# Why 2λ/3 and not λ/2 for the last collision before a plane? (Ga beam in hydrogen)

**Question.** A small flat orifice sends Ga atoms into H₂ at a pressure of 10⁻³ Pa and a temperature of 300 K. A substrate plane lies parallel to the orifice, 0.3 m away. For an estimate I use an assumed single Ga speed of 700 m/s and an assumed Ga–H₂ collision diameter of 0.3 nm.

Three things puzzle me:

- If free paths have mean length $\lambda$, and a plane cuts a path at an arbitrary point, shouldn't the last collision lie $\lambda/2$ back along the path?
- Where does the distance $2\lambda/3$ come from?
- What do $\lambda$ and $2\lambda/3$ amount to for my Ga atoms, and how many reach the substrate plane without a collision?

---

**Answer.** The path back to the last collision has mean $\lambda$, because an arbitrary cut favours long paths. The factor $2/3$ is the mean direction cosine of the molecules that cross a plane. The problems below build this up and end with your beam.

**Conventions.** Distances $x$ and $b$ run along the flight path, and $z$ is measured normal to a plane. The angle $\theta$ lies between the velocity and the plane's normal, and $\mu=\cos\theta$. The basic premise is that a molecule collides within a short path $dx$ with probability $dx/\lambda$, where $\lambda$ depends neither on position nor on the path already covered.

## Problem 1: the free-path law

*Find the probability $S(x)$ of flying a distance $x$ without a collision, and the probability density $P(x)$ of the free path.*

**Solution.** To survive to $x+dx$, a molecule must survive to $x$ and then avoid a collision in $dx$:

$$S(x+dx)=S(x)\left(1-\frac{dx}{\lambda}\right)\quad\Rightarrow\quad \frac{dS}{dx}=-\frac{S}{\lambda}.$$

With $S(0)=1$ this gives

$$S(x)=e^{-x/\lambda}.$$

The free path ends between $x$ and $x+dx$ with probability $S(x)-S(x+dx)$, so

$$P(x)=-\frac{dS}{dx}=\frac{1}{\lambda}e^{-x/\lambda}.$$

## Problem 2: its moments

*Calculate $\langle x\rangle$, $\langle x^2\rangle$ and the fraction of free paths longer than the mean.*

**Solution.** Integration by parts gives

$$\langle x\rangle=\int_0^\infty \frac{x}{\lambda}e^{-x/\lambda}\,dx=\int_0^\infty e^{-x/\lambda}\,dx=\lambda,$$

$$\langle x^2\rangle=\int_0^\infty \frac{x^2}{\lambda}e^{-x/\lambda}\,dx=2\int_0^\infty x\,e^{-x/\lambda}\,dx=2\lambda^2.$$

The variance is $2\lambda^2-\lambda^2=\lambda^2$, so the standard deviation equals the mean. The fraction of paths longer than $\lambda$ is $S(\lambda)=1/e$, or 0.368.

## Problem 3: cutting a path at an arbitrary point

*Choose a point uniformly along a long track made of many successive free paths. How far back along the track is the last collision, on average?*

**Solution.** Let the track contain $N$ free paths, with $N$ large, so that its length is $N\lambda$. Paths with lengths between $x$ and $x+dx$ number $NP(x)\,dx$ and occupy a length $N\,xP(x)\,dx$. The chosen point therefore falls in a path of length $x$ with probability density

$$\frac{xP(x)}{\lambda}.$$

The mean length of the path that was hit is

$$\int_0^\infty x\,\frac{xP(x)}{\lambda}\,dx=\frac{\langle x^2\rangle}{\lambda}=2\lambda.$$

Within a path of length $x$, the distance $b$ back to its start is uniform between $0$ and $x$, with density $1/x$. Adding the contributions of all paths longer than $b$ gives the density of $b$:

$$\int_b^\infty \frac{xP(x)}{\lambda}\,\frac{1}{x}\,dx=\frac{S(b)}{\lambda}=\frac{1}{\lambda}e^{-b/\lambda}.$$

Hence $\langle b\rangle=\lambda$. The guess $\lambda/2$ halves the mean over all paths, whereas the mean over the paths hit by the cut is $2\lambda$, and half of that is $\lambda$.

## Problem 4: the 2λ/3 rule

*A uniform, isotropic, steady gas has number density $n$. All its molecules have speed $u$ and mean free path $\lambda$. At what mean normal distance from a plane did the molecules crossing it from one side make their last collision?*

**Solution.** Per unit volume and time, $nu/\lambda$ flights end. In the steady state equally many begin in each direction, so the number of flights starting per unit volume, time and solid angle is

$$Q=\frac{nu}{4\pi\lambda}.$$

Molecules that cross an area $dA$ at angle $\theta$, after a path between $b$ and $b+db$, started in a volume $dA\cos\theta\,db$. A fraction $e^{-b/\lambda}$ of them arrives without another collision. The crossing rate is therefore

$$Q\,e^{-b/\lambda}\cos\theta\,dA\,db\,d\Omega,\qquad d\Omega=2\pi\sin\theta\,d\theta,\quad 0\le\theta<\pi/2.$$

Integration over $b$ and $\theta$ gives a total rate per unit area of

$$Q\,\lambda\,2\pi\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta=\pi Q\lambda=\frac{nu}{4}.$$

The last collision took place at $z=b\cos\theta$. Averaging $z$ over the crossing molecules gives

$$\langle z\rangle=\frac{\displaystyle\int_0^\infty b\,e^{-b/\lambda}db\int_0^{\pi/2}\cos^2\theta\sin\theta\,d\theta}{\displaystyle\int_0^\infty e^{-b/\lambda}db\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta}=\frac{\lambda^2\cdot\frac13}{\lambda\cdot\frac12}=\frac{2\lambda}{3}.$$

The path integrals contribute the factor $\lambda$ of Problem 3. The angular integrals contribute $\langle\cos\theta\rangle=2/3$, in which each direction is weighted by its crossing rate.

## Problem 5: the same rule for atoms leaving an orifice

*Atoms leave a small flat orifice with the cosine law, that is, with probability $\cos\theta\,d\Omega/\pi$ for the solid angle $d\Omega$. They enter a uniform gas in which their mean free path is $\lambda$. Find the mean normal distance of their first collision in an unbounded gas, and the fraction $F(h)$ that reaches a parallel plane at distance $h$ without a collision.*

**Solution.** Since $d\Omega=2\pi\,d\mu$ after integration over azimuth, $\mu$ has density $2\mu$ between 0 and 1. The path $b$ to the first collision has density $e^{-b/\lambda}/\lambda$, independent of direction. Therefore

$$\langle z\rangle=\langle b\rangle\langle\mu\rangle=\lambda\int_0^1 2\mu^2\,d\mu=\frac{2\lambda}{3}.$$

This is the rule of Problem 4 read forwards in time.

An atom with direction cosine $\mu$ must cover the path $h/\mu$ to reach the plane, so

$$F(h)=2\int_0^1 \mu\,e^{-h/(\lambda\mu)}\,d\mu.$$

The mean of a non-negative distance is the integral of its survival probability, which recovers the first result:

$$\int_0^\infty F(h)\,dh=2\int_0^1\lambda\mu^2\,d\mu=\frac{2\lambda}{3}.$$

For an atom flying along the normal, the corresponding mean is $\lambda$ and the survival probability is $e^{-h/\lambda}$.

## Problem 6: the mean free path of a moving Ga atom

*A Ga atom moves at speed $v$ through H₂ with number density $n$, molecular mass $m$ and a Maxwellian velocity distribution at temperature $T$. A collision occurs when the two centres come within the collision diameter $d$. Find $\lambda$. Ga–Ga collisions are left out of the model.*

**Solution.** The cross section is $\sigma=\pi d^2$. The collision rate is $n\sigma g$, where $g$ is the mean relative speed. Until its first collision the atom covers $v\,dt$ in a time $dt$, so the collision probability per unit length is $n\sigma g/v$, and

$$\lambda=\frac{v}{n\sigma g},\qquad n=\frac{p}{k_BT}.$$

To find $g$, first average over the directions of H₂ molecules with speed $u$:

$$\frac12\int_{-1}^{1}\sqrt{v^2+u^2-2vu\,y}\;dy=\begin{cases}v+\dfrac{u^2}{3v}, & u\le v,\\ u+\dfrac{v^2}{3u}, & u>v.\end{cases}$$

Now set $w=\sqrt{2k_BT/m}$, $s=v/w$ and $t=u/w$. The Maxwellian density of $t$ is $4t^2e^{-t^2}/\sqrt\pi$, which gives

$$\frac{g}{w}=\frac{4}{\sqrt\pi}\left[\int_0^s\left(s\,t^2+\frac{t^4}{3s}\right)e^{-t^2}dt+\int_s^\infty\left(t^3+\frac{s^2t}{3}\right)e^{-t^2}dt\right].$$

Integration by parts turns the first integral into

$$\frac{\sqrt\pi}{4}\left(s+\frac{1}{2s}\right)\operatorname{erf}s-\left(\frac{2s^2}{3}+\frac14\right)e^{-s^2}$$

and the second into

$$\left(\frac{2s^2}{3}+\frac12\right)e^{-s^2}.$$

Their sum yields

$$g=w\left[\frac{e^{-s^2}}{\sqrt\pi}+\left(s+\frac{1}{2s}\right)\operatorname{erf}s\right].$$

## Problem 7: your Ga beam

*Evaluate $\lambda$, $2\lambda/3$ and the uncollided fractions for the conditions in the question. Take the cosine law for the orifice and 2.016 amu for the mass of H₂.*

**Solution.** The intermediate quantities are:

| Quantity | Value |
|---|---|
| H₂ number density $n$ | 2.41 × 10¹⁷ m⁻³ |
| Cross section $\sigma$ | 0.283 nm² |
| H₂ speed scale $w$ | 1570 m/s |
| Speed ratio $s=v/w$ | 0.445 |
| Mean relative speed $g$ | 1890 m/s |

The mean free path of the Ga atoms is then

$$\lambda=\frac{v}{n\sigma g}=\ $$ 5.43 m.

Stationary H₂ molecules would give $g=v$ and a mean free path $1/(n\sigma)$ of 14.6 m. Thermal motion of the H₂ makes $g$ larger than $v$ here and shortens the free path accordingly.

In an unbounded gas, the Ga atoms would make their first collision at a mean normal distance of

$$\frac{2\lambda}{3}=\ $$ 3.62 m

from the orifice plane. This is larger than the distance $L$ of 0.3 m to the substrate plane.

The fractions that reach the substrate plane without a collision are:

- **Along the normal:** $e^{-L/\lambda}$, or 94.6 %.
- **Averaged over the cosine law:** $F(L)$, or 90.1 %, counting arrivals anywhere on an unbounded substrate plane.

The second fraction is smaller because oblique atoms travel the longer path $L/\mu$.

Finally, at fixed $T$, $v$ and $d$, $\lambda$ is proportional to $1/p$. The mean normal distance $2\lambda/3$ therefore shrinks to $L$ at the pressure

$$p^*=p\,\frac{2\lambda}{3L}=\ $$ 0.0121 Pa.

At that pressure $L/\lambda=2/3$, and the uncollided fraction along the normal is $e^{-2/3}$, or 51.3 %. These values belong to the model with the assumed speed and collision diameter.

The plot below shows both uncollided fractions at the substrate plane against the H₂ pressure, with $L$ = 0.3 m, $T$ = 300 K, $v$ = 700 m/s and $d$ = 0.3 nm held fixed. At your pressure most atoms still arrive without a collision, whereas at $p^*$ the average over the cosine law has dropped to 34.8 %. The cosine-law curve lies below the one for the normal throughout.

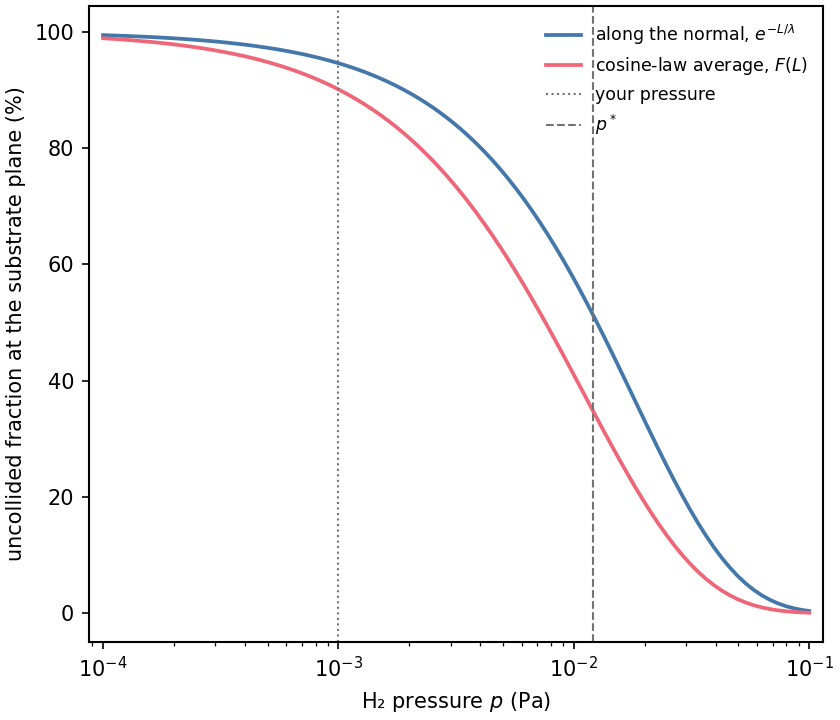

